TELEGRAPH NOISE UNDER FAST SWITCHED BIAS

Statement

A transistor is switched with period T. It conducts during a fraction d of each period (on-phase) and carries no current during the rest (off-phase), with 0 < d < 1. One trap changes its channel current by ΔI when filled. The trap fills at rate c₁ and empties at rate e₁ in the on-phase, and at rates c₀ and e₀ in the off-phase. Define the duty-averaged rates

c = d c₁ + (1 − d) c₀,  e = d e₁ + (1 − d) e₀,  λ = c + e.

In the limit T → 0, with the rates and the frequency f held fixed, the noise spectrum of the current is

S_I(f) = 4 d² ΔI² c e / { (c + e) [ (c + e)² + (2πf)² ] }.

Premises and conventions

• The trap has two states, s = 0 (empty) and s = 1 (filled). Its next transition depends on its present state and on the present phase, not on earlier history.
• The rates and the current follow the bias without delay. The trap's part of the current is ΔI g(t) s(t), where g = 1 in the on-phase and g = 0 in the off-phase.
• A capture rate is the probability per unit time that an empty trap fills; an emission rate is the probability per unit time that a filled trap empties.
• Write λ₁ = c₁ + e₁ and λ₀ = c₀ + e₀, both positive, and ω = 2πf. The symbol λ without an index or argument is the duty average, which equals d λ₁ + (1 − d) λ₀.
• Spectra are one-sided: the integral of S over f > 0 is the variance.
• The mean current repeats with period T and gives lines at zero frequency and at multiples of 1/T. It is subtracted. The covariance of what remains is averaged over one period before the spectrum is taken.

The problems below prove the statement, separate its two causes of noise reduction, and apply it.

PROBLEM 1. The trap at constant bias

Let the rates c and e be constant. Show that the covariance of s at two times separated by τ ≥ 0, and the spectrum of s, are

C(τ) = (c e/λ²) exp(−λτ),  S_s(f) = 4 c e / [λ (λ² + ω²)].

Solution

The probability p that the trap is filled obeys

dp/dt = c (1 − p) − e p = c − λp.

Its stationary value is c/λ. A trap known to be filled at time 0 has, at time τ, the filling probability

P₁(τ) = c/λ + (e/λ) exp(−λτ).

The product s(0) s(τ) equals 1 when the trap is filled at both times, and 0 otherwise. Its mean is therefore (c/λ) P₁(τ). Subtracting the squared mean (c/λ)² leaves C(τ) as stated.

For a one-sided spectrum,

S_s(f) = 4 ∫₀^∞ C(τ) cos(ωτ) dτ.

The integral of exp(−λτ) cos(ωτ) from 0 to ∞ is λ/(λ² + ω²). Multiplying by 4 c e/λ² gives the stated spectrum.

PROBLEM 2. The trap at switched bias, for any period

Let the rates alternate between the two phases, and write λ(x) for the total rate at time x. Show that, for t′ ≥ t,

Cov[s(t), s(t′)] = p(t) [1 − p(t)] exp(−∫ₜ^t′ λ(x) dx),

where p(t) is the periodic filling probability. Find p(t) in the on-phase.

Solution

The filling probability still obeys a linear equation, dp/dt = c(t) − λ(t) p. The difference of any two of its solutions therefore decays by the factor exp(−∫λ(x) dx).

Take as one solution the periodic p, and as the other the solution P₁ that starts from a filled trap at time t. Their difference starts at 1 − p(t). Since the mean of s(t) s(t′) is p(t) P₁(t′), the covariance is p(t) [P₁(t′) − p(t′)], which is the stated expression.

To find p, count t from the start of an on-phase and define

q₁ = c₁/λ₁,  q₀ = c₀/λ₀,
a₁ = exp(−λ₁ d T),  a₀ = exp(−λ₀ (1 − d) T).

Let P be the filling probability at t = 0. At the end of the on-phase it has become q₁ (1 − a₁) + a₁ P. At the end of the off-phase it is

q₀ (1 − a₀) + a₀ [q₁ (1 − a₁) + a₁ P].

Periodicity requires this to equal P. Hence

P = [q₀ (1 − a₀) + a₀ q₁ (1 − a₁)] / (1 − a₀a₁),

and in the on-phase

p(t) = q₁ + (P − q₁) exp(−λ₁t).

The memory that survives one full period is a₀a₁ = exp(−λT). The duty-averaged total rate thus sets the decay from period to period for any T.

PROBLEM 3. Why the rates are averaged

Show that for T → 0 the switched trap has the covariance of Problem 1, with c and e replaced by the duty-averaged rates.

Solution

Expand P to first order in T. Its numerator becomes

T [(1 − d) λ₀ q₀ + d λ₁ q₁] = T [(1 − d) c₀ + d c₁] = cT,

and its denominator becomes λT. Thus P → c/λ.

Within a period p cannot move far from P. Because p lies between 0 and 1, the magnitude of dp/dt = c(t)(1 − p) − e(t) p is at most the largest of the four rates. The change of p within a period is at most that rate times T, which vanishes in the limit. So p(t) → c/λ throughout the period.

The exponent in Problem 2 equals λτ over whole periods. A remaining part of a period changes the exponent by at most T |λ₁ − λ₀|, which also vanishes. The covariance becomes

(c e/λ²) exp(−λτ).

The rates are averaged, not the filling probabilities of the two phases. Written with those probabilities, the result is

c/λ = [d λ₁ q₁ + (1 − d) λ₀ q₀] / λ.

Each phase is weighted by its duration times its total rate, so the phase with faster transitions counts for more than its share of time.

PROBLEM 4. The spectrum of the switched current

Write the spectrum of ΔI g(t) s(t) as an integral over one on-phase, valid for any T. Then take T → 0 and obtain the main result.

Solution

By Problem 2, the period-averaged covariance gives

S_I(f) = (4 ΔI²/T) Re ∫₀^dT p(t) [1 − p(t)] J(t) dt,

J(t) = ∫ₜ^∞ g(t′) exp(−∫ₜ^t′ [λ(x) + iω] dx) dt′.

The outer integral covers the on-phase because g(t) vanishes elsewhere. In J(t), the later time t′ lies either in the same on-phase or in one of the following ones. Define

μ = λ₁ + iω,
E = exp[−μ(dT − t)],
b₁ = exp(−μ d T),
b₀ = exp[−(λ₀ + iω)(1 − d) T].

The rest of the present on-phase contributes (1 − E)/μ. The next on-phase contributes E b₀ (1 − b₁)/μ, and each later one is smaller by the factor b₀b₁. Summing this geometric series gives

J(t) = (1 − E)/μ + E b₀ (1 − b₁) / [μ (1 − b₀b₁)].

Now let T → 0. The first term vanishes, because E → 1. In the second term, (1 − b₁)/μ → dT. Since b₀b₁ = exp[−(λ + iω)T], the factor 1 − b₀b₁ tends to (λ + iω)T. Therefore

J → d/(λ + iω),  Re J → d λ/(λ² + ω²).

By Problem 3, p(1 − p) → c e/λ². The outer integral covers a time dT and supplies a second factor d:

S_I(f) = 4 ΔI² · d · (c e/λ²) · d λ/(λ² + ω²)
  = 4 d² ΔI² c e / [λ (λ² + ω²)].

This is the main result. One factor d is the chance that the current is on at the first time; the other is the fraction of later time in which it is on.

PROBLEM 5. Where the remaining fluctuation power goes

In the fast limit, the period-averaged variance of the trap's current is d ΔI² c e/λ². The main result integrates to d² ΔI² c e/λ². Account for the difference.

Solution

The difference, d(1 − d) ΔI² c e/λ², lies in bands centred on the multiples of 1/T.

By Problem 3 the averaged covariance of the current for T → 0 is

ΔI² (c e/λ²) exp(−λτ) G(τ),

where G(τ) is the average of g(t) g(t + τ) over one period. The Fourier coefficients of the on-off function g have squared magnitudes

|g₀|² = d²,  |g_k|² = sin²(πkd)/(πk)² for k ≥ 1,

so that

G(τ) = d² + 2 Σ_{k≥1} |g_k|² cos(2πkτ/T).

The constant term gives the baseband spectrum of Problem 4. Each cosine moves a copy of the trap spectrum to k/T, with weight 2|g_k|². At τ = 0 the product g·g equals g, whose average is d. The copies together therefore carry the weight d − d² = d(1 − d).

A low-pass filter that passes the baseband and stops the bands around 1/T and its multiples removes this second part.

PROBLEM 6. Does switching reduce the noise relative to the signal?

Let the current without the trap be I₀ in the on-phase. Compare the switched transistor with the same transistor held in its on-state, whose noise spectrum is S_dc. Then treat the case d = 1/2, c₁ = e₁ = k, c₀ = 0, e₀ = mk, with m > 0.

Solution

Problem 1 with the on-phase rates gives S_dc = 4 ΔI² c₁e₁/[λ₁(λ₁² + ω²)]. Hence

S_I/S_dc = d² r(f),

r(f) = { c e / [λ (λ² + ω²)] } / { c₁e₁ / [λ₁ (λ₁² + ω²)] }.

The mean trap-free current falls from I₀ to d I₀. Dividing each spectrum by the square of its own mean current cancels d². The reduction of relative noise is therefore r(f), and it comes from the changed rates. If both phases have the same rates, r = 1 and the relative noise does not change.

In the special case, c = k/2, e = (1 + m)k/2 and λ = (2 + m)k/2. At zero frequency,

r(0) = 16 (1 + m)/(2 + m)³.

Its derivative with respect to m is −16(1 + 2m)/(2 + m)⁴, which is negative, so r(0) falls steadily as off-phase emission becomes faster. It starts from 2 for m → 0: an off-phase that merely freezes the trap halves both rates and doubles the relative noise at low frequency.

The break-even point r(0) = 1 requires

m³ + 6m² − 4m − 8 = 0,

whose positive root is m = 1.35. Off-phase emission must be faster than on-phase emission by more than this factor to lower the relative noise at zero frequency.

For ω far above λ and λ₁, with ωT still tending to zero,

r → (1 + m)/(2 + m).

This lies between 1/2 and 1. The same switching can therefore raise the relative noise at low frequency and lower it at higher frequency.

PROBLEM 7. Source follower of an image sensor, reset between reads

A source follower conducts during each read and is turned off for the reset between reads. The cycle repeats at 100 kHz, and reads take a fraction d = 0.4 of it. The channel current is observed through a low-pass filter.

The model has one trap with an assumed current step ΔI = 20 nA. Its assumed rates are c₁ = 500 s⁻¹ and e₁ = 500 s⁻¹ during reads, and c₀ = 5 s⁻¹ and e₀ = 5000 s⁻¹ during resets.

Find the noise at 100 Hz and 1 kHz, the reduction against constant on-state bias, and the rms noise from zero frequency to 1 kHz for a filter with a sharp edge there. Check the fast limit at the actual period.

Solution

Averaged rates. The duty averages are

c = 203 s⁻¹,  e = 3200 s⁻¹,  λ = 3403 s⁻¹.

With T = 10 µs, λT = 0.0340. The corner frequency λ/(2π) is 542 Hz, against 159 Hz at constant bias.

Spectra. The main result and the constant-bias formula give:

At 100 Hz:
S_I = 4.08 × 10⁻²¹ A²/Hz
S_dc = 2.87 × 10⁻¹⁹ A²/Hz
S_I/S_dc = 0.0142
r = 0.0889

At 1 kHz:
S_I = 9.57 × 10⁻²² A²/Hz
S_dc = 9.88 × 10⁻²¹ A²/Hz
S_I/S_dc = 0.0969
r = 0.605

The factor d² = 0.160 is common to both frequencies and accompanies the lower mean current. The factor r is the gain relative to the signal. It is stronger at the lower frequency.

The current noise spectrum is plotted against frequency for constant bias and, from the main result, for switched bias, with d = 0.4 and the assumed rates and current step held fixed. The middle curve is S_dc multiplied by d² alone. The gap between it and the switched-bias curve is the factor r, which is widest at low frequency and narrows as the frequency rises.

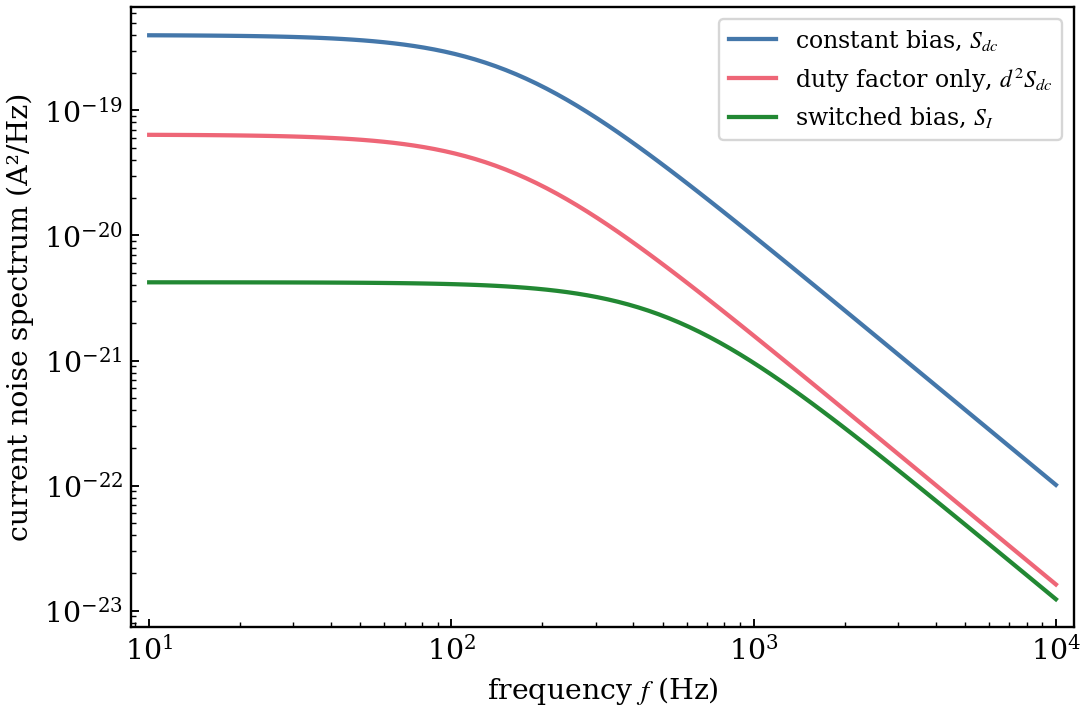

Origin of the gain. At zero frequency the trap spectrum is 4(c e/λ²)/λ, the variance of s times four correlation times 1/λ. Switching multiplies the variance by 0.224 and the correlation time by 0.294. Their product is r(0) = 0.0659. The resets keep the trap empty for more of the time and also shorten its memory.

Noise in the band. Integrating the main result from 0 to B gives

i_rms² = (2/π) d² ΔI² (c e/λ²) arctan(2πB/λ).

For B = 1 kHz, i_rms = 1.57 nA. At constant bias, d = 1 and the on-phase rates give 9.48 nA.

Check of the fast limit. The integral of Problem 4, evaluated at the actual period without letting T → 0, gives 4.08 × 10⁻²¹ A²/Hz at 100 Hz and 9.57 × 10⁻²² A²/Hz at 1 kHz. The relative differences from the main result are 7.1 × 10⁻⁵ and 1.4 × 10⁻⁴. Both are below one hundredth, so at these two frequencies the duty-averaged formula describes this model at its switching rate to that accuracy.